Dear colleague,

Acoustic phonons limit the mean free path of electrons in a metallic carbon tube to a length proportional to the diameter d and inversely proportional to the temperature T. I derive this for you below, coefficient included, and then connect that length with the resistance you would measure on a line. My convention is that the mean free path λ is the backscattering length: an electron that travels a short distance dz reverses its direction with probability dz/λ. Throughout, kB is Boltzmann's constant, e is the positive elementary charge, and h = 2πħ. I use five premises.

The first premise concerns the electrons. The shell is a single cylinder with its axis along z, and it exchanges neither electrons nor forces with any other shell. Its electrons are independent and come in four equivalent species, two spins times two valleys. Each species obeys the two-component Dirac Hamiltonian of the carbon sheet,

H₀ = ħv(kσz + κσx).   (1)

Here v is the Fermi velocity, σx, σy and σz are the Pauli matrices, and k and κ are the wave vectors along the axis and around the circumference, both measured from the centre of the valley. By metallic I mean that periodicity around the circumference πd admits κ = 0, so that κ = 2n/d with integer n. Because σx and σz anticommute, the square of (1) is (ħv)²(k² + κ²), and the energies are

E = ±√[(ħvk)² + (nE₁)²],   with E₁ = 2ħv/d.   (2)

In the subband n = 0 the Hamiltonian is ħvkσz. Its eigenstates are a right mover R, with energy ħvk and velocity v, and a left mover L, with energy −ħvk and velocity −v. The length λ refers to these two branches. All energies, including the chemical potential μ, are measured from their crossing point.

The second premise concerns the lattice. I take one acoustic branch, a twist or a stretch, whose displacement u(z) is the same all around the circumference, and I define its strain as ε = ∂u/∂z. If ρ is the mass per unit area of the sheet, the mass per unit length of the tube is

m = πdρ.   (3)

The energy of the branch is that of a harmonic rod with sound speed c < v,

H(lattice) = ∫ dz [½ m (∂u/∂t)² + ½ mc² ε²].   (4)

Its equation of motion is ∂²u/∂t² = c² ∂²u/∂z², so a wave of wave vector q has the frequency ω = c|q|. The phonons stay in equilibrium at temperature T, with the Bose occupation N = 1/[exp(ħω/kBT) − 1].

The third premise concerns the coupling. It is local, linear in the strain, and conserves spin and valley. It is therefore the strain times a Hermitian 2 × 2 matrix, which I write in its general form,

H₁ = ε(z) [D₀ + D₁σz + Ξ(σx cos φ + σy sin φ)].   (5)

The real constants D₀, D₁ and Ξ are energies per unit strain. The first two are diagonal in R and L. The backscattering coupling Ξ is the modulus of the element that connects R with L. Since ε does not vary around the circumference, H₁ conserves n. Within n = 0 the angle φ can be absorbed in the phase of the state L, so I set φ = 0. I take v, ρ, c and Ξ to be independent of d and T.

The fourth premise is that scattering is weak and that successive collisions are incoherent. Transition rates then follow from Fermi's golden rule, and occupations obey the Boltzmann equation. I require the resulting scattering rate Γ to satisfy ħΓ ≪ kBT.

The fifth premise is that sound is slow, c ≪ v, and that the phonons which scatter the electrons are thermally populated, ħω ≪ kBT. I shall hold this premise back until the rate has been found without it, so that you can see what it removes.

The derivation starts with the matrix element. On a tube of periodic length Λ, quantising the oscillators of (4) gives

u(z) = Σ √[ħ/(2mΛω)] [b(q) exp(iqz) + b†(q) exp(−iqz)],   (6)

where the sum runs over the nonzero multiples q of 2π/Λ, and b and b† destroy and create phonons. You can check the normalisation from the elastic energy. Each mode contributes ½ mc²Λ × q²ħ(2N + 1)/(2mΛω) = ħω(2N + 1)/4 to its mean, which is half of the oscillator energy ħω(N + ½), as the virial theorem requires.

Differentiating (6) with respect to z multiplies each amplitude by ±iq. The electron states are plane waves exp(ikz)/√Λ, so the integral over z conserves wave vector. An electron goes from k to k + q by absorbing a phonon q or by emitting a phonon −q. For a transition from R to L, the squared matrix element of (5) is g²N for absorption and g²(N + 1) for emission, where

g² = Ξ² q² ħ/(2mΛω) = Ξ² ħω/(2mc²Λ).   (7)

The second form uses q² = ω²/c².

Energy conservation now selects the phonon. In what follows the upper sign belongs to absorption and the lower sign to emission. A transition from R to R would need ħvq = ±ħc|q|. Since c < v, its single solution is q = 0, which carries no strain. The same holds from L to L, and so D₀ and D₁ drop out of the golden-rule rate.

For a transition from R to L, let the initial energy be E = ħvk. The final energy is E′ = −ħv(k + q), and the condition E′ = E ± ħc|q| becomes

ħ(vq ± c|q|) = −2E.   (8)

The left side increases steadily with q and vanishes at q = 0. Each process therefore has one root, whose sign is opposite to that of E. Write s for the sign of E and put q = −s|q| in (8). This gives ħ(v ∓ sc)|q| = 2|E|, so that the absorbed and the emitted phonon have the energies

ħω₊ = 2c|E|/(v − sc),   ħω₋ = 2c|E|/(v + sc).   (9)

At the root, the slope of the left side of (8) is ħ(v ∓ sc). Replacing the sum over q by (Λ/2π) ∫ dq, I obtain the density of final states,

Σ δ(E′ − E ∓ ħω) = Λ/[2πħ(v ∓ sc)].   (10)

No factor for spin or valley appears in (10), because the collision conserves both.

The next step is to include the exclusion principle. Let p be the occupation of the initial state and p′ that of a final state, and let W and W′ be the golden-rule rates for the transition and for its reverse. The collision term of the Boltzmann equation is

dp/dt = Σ [W′p′(1 − p) − Wp(1 − p′)].   (11)

Disturb p slightly and leave the other states at the Fermi occupation f(E′) = 1/[exp((E′ − μ)/kBT) + 1]. By (11) the disturbance decays at the rate Γ = Σ [W(1 − f(E′)) + W′f(E′)].

If the final state lies higher, W contains N and W′ contains N + 1, and the occupation factors combine to N(1 − f) + (N + 1)f = N + f. If the final state lies lower, the roles are exchanged, and they combine to (N + 1)(1 − f) + Nf = N + 1 − f. Multiplying these factors by 2π/ħ, by (7) and by (10), and adding the two processes, I find

Γ(E) = [Ξ²/(2ħ²mc²)] × [A₊/(v − sc) + A₋/(v + sc)],   (12)

with

A₊ = ħω₊ [N(ω₊) + f(E + ħω₊)],
A₋ = ħω₋ [N(ω₋) + 1 − f(E − ħω₋)].

The normalisation length Λ has cancelled. The value at E = 0 is defined by continuity.

Now I use the fifth premise. For c ≪ v both energies in (9) tend to 2(c/v)|E|, so the condition of thermal population reads

2(c/v)|E| ≪ kBT.   (13)

The electrons that carry the current lie within a few kBT of μ. For them (13) follows from c ≪ v together with 2(c/v)|μ| ≪ kBT.

With x = ħω/kBT, the Bose function obeys xN = x/[exp(x) − 1] = 1 − x/2 + x²/12 − …. To first order in x, therefore,

A₊ = kBT [1 + x(f(E) − ½)],
A₋ = kBT [1 − x(f(E) − ½)].   (14)

To the same order, 1/(v ∓ sc) = (1 ± sc/v)/v. The first-order terms of both expansions have opposite signs for absorption and emission, and they cancel in (12). The last bracket of (12) thus equals 2kBT/v, up to relative corrections of second order in x and c/v, and the rate becomes

Γ₀ = Ξ² kBT/(ħ² v mc²).   (15)

This rate depends neither on E nor on μ. The factor ħω in the squared matrix element (7) has cancelled against the occupation kBT/ħω, and the density of states of a linear branch is constant. Reflecting k to −k exchanges the two branches, so left movers have the same rate.

An electron covers the distance dz in the time dz/v and reverses with probability Γ₀ dz/v. By my convention, then, λ = v/Γ₀. Inserting (3) gives the result,

λ = π d ρ c² (ħv)² / (Ξ² kBT).   (16)

Under the five premises, λ is proportional to d/T. The density and the sound speed enter through the product ρc², which by (4) is the elastic modulus of the sheet for this deformation. If several branches satisfy the premises, their golden-rule rates add. Then 1/λ is a sum of terms of the same form, one for each branch with its own c and Ξ, and the proportionality to d/T survives.

You can confirm the coefficient by a second route, which treats the strain as classical and frozen while the electron passes. Divide a segment of length ℓ into cells of length a, with |k|a ≪ 1. By (4), a cell of strain ε stores the energy ½ mc²aε². The cells are independent, their mean strain is zero, and the equipartition theorem gives

⟨ε²⟩ = kBT/(mc²a).   (17)

To first order in the strain, the incident wave exp(ikz) drives a left-moving amplitude ψ according to

iħv dψ/dz + Ξε(z) exp(ikz) = Eψ.

Put ψ = B(z) exp(−ikz) with E = ħvk. The equation reduces to dB/dz = (iΞ/ħv) ε(z) exp(2ikz). No wave enters from the right, so B(ℓ) = 0, and the reflection amplitude is

r = B(0) = −(iΞ/ħv) ∫ ε(z) exp(2ikz) dz,   (18)

with the integral taken from 0 to ℓ. In the thermal average of |r|² the cross terms between different cells vanish. Each of the ℓ/a cells contributes (Ξa/ħv)²⟨ε²⟩, and for ℓ ≪ λ the sum is

⟨|r|²⟩ = Ξ² kBT ℓ/[(ħv)² mc²] = ℓ/λ,   (19)

with the λ of (16). Equation (17) also shows you where the scaling comes from. The mean square strain grows as T and falls as the inverse of the stiffness mc² = πdρc², which grows with the circumference, while the number of final states in (10) does not depend on d.

To reach the resistance, take a line of length ℓ between two reflectionless contacts, with a small voltage V across it. In the limit of the fifth premise the collisions are elastic and W = W′, so the products pp′ in (11) cancel. The steady occupations fR and fL of the two branches at a given energy then obey

v dfR/dz = −Γ₀(fR − fL),
−v dfL/dz = −Γ₀(fL − fR).   (20)

Both occupations have the slope −(fR − fL)/λ, so their difference Δ = fR − fL is constant along the line. The contacts fix the incoming occupations, fR(0) = f₁ and fL(ℓ) = f₂. Integrating the first equation gives fR(ℓ) = f₁ − Δℓ/λ, while the definition of Δ gives fR(ℓ) = f₂ + Δ. Equating the two, I find

Δ = (f₁ − f₂) λ/(λ + ℓ).   (21)

Each branch has 1/(hv) states per unit length and energy, moving at speed v, so the four species carry a current of magnitude (4e/h) ∫ Δ dE. The two contact distributions are Fermi functions displaced by eV, and hence ∫ (f₁ − f₂) dE = eV. The resistance of the subband n = 0 is therefore

R₀ = (h/4e²)(1 + ℓ/λ).   (22)

Its slope against length is

dR₀/dℓ = h/(4e²λ) = Ξ² kBT/(2e²ħv² ρc² d).   (23)

You can thus read λ from a plot of R₀ against ℓ, as the intercept divided by the slope. In a spatially uniform state, the same collision terms give dΔ/dt = −2Γ₀Δ, because each reversal removes a right mover and adds a left mover. If you define a mean free path as v times the relaxation time of the current, you will obtain λ/2, and you must write (22) with that factor of 2.

The subbands with n ≠ 0 conduct in parallel with (22), since the coupling conserves n. I can bound their contribution for μ = 0 with the Landauer formula for elastic transport. By (2), each of them offers one right-moving channel per species at energies |E| > |n|E₁, with a transmission of at most 1. The thermal weight −∂f/∂E, integrated over these positive and negative energies, is 2f(|n|E₁). Counting both signs of n, the added conductance is at most (4e²/h)S, where

S = 4 Σ 1/[exp(nE₁/kBT) + 1],   summed over n = 1, 2, 3, ….   (24)

The resistance of the whole shell consequently lies between two limits,

(h/4e²)/[λ/(λ + ℓ) + S] ≤ R(shell) ≤ R₀.   (25)

For the numerical illustration, take the metallic outer shell of a carbon interconnect, with d = 10 nm, at T = 300 K, with μ = 0 and a length ℓ = 20 μm. I assume a model shell with one acoustic branch and the round parameters v = 10⁶ m/s, c = 1.5 × 10⁴ m/s, ρ = 8 × 10⁻⁷ kg/m² and Ξ = 4 eV. The numbers that follow belong to this model.

The thermal energy is kBT = 25.9 meV, and ħv = 0.658 eV nm. Equation (3) gives m = 2.51 × 10⁻¹⁴ kg/m, so the stiffness is mc² = 5.65 × 10⁻⁶ N. The backscattering rate (15) is Γ₀ = 2.71 × 10¹⁰ s⁻¹, and (16) gives

λ = 37.0 μm,

which is 3700 times the diameter.

The inequalities in the fourth and fifth premises are met, with ħΓ₀/kBT = 6.89 × 10⁻⁴ and c/v = 0.0150. An electron at E = 2kBT is turned back by absorbing a phonon of 1.57 meV or by emitting one of 1.53 meV, each less than a tenth of kBT. At that energy the full rate (12) is 0.99946 times Γ₀, so the two differ by less than one part in a thousand.

The intercept of (22) is h/4e² = 6.45 kΩ, and the slope (23) is 175 Ω/μm, which together give R₀ = 9.94 kΩ for this line. The next subbands begin at E₁ = 132 meV, so that S = 0.0246. By (25), the model shell with its mean free path of 37.0 μm has a resistance between 9.58 kΩ and 9.94 kΩ.

The figure compares the two limits in (25) as the temperature varies, for the same model shell with d = 10 nm, ℓ = 20 μm and μ = 0. The upper limit R₀ rises linearly with T above the contact value h/4e², because λ is proportional to 1/T. You can see that the limits nearly coincide at low temperature, where the subband n = 0 alone fixes the resistance, and move apart as the other subbands become thermally populated.

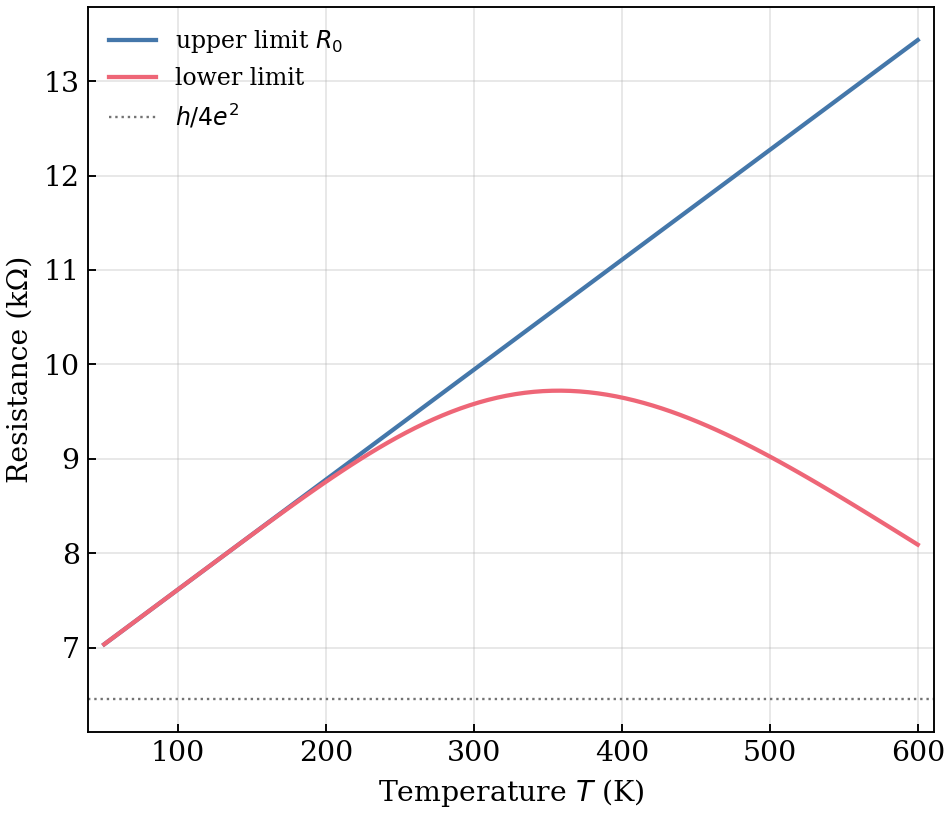

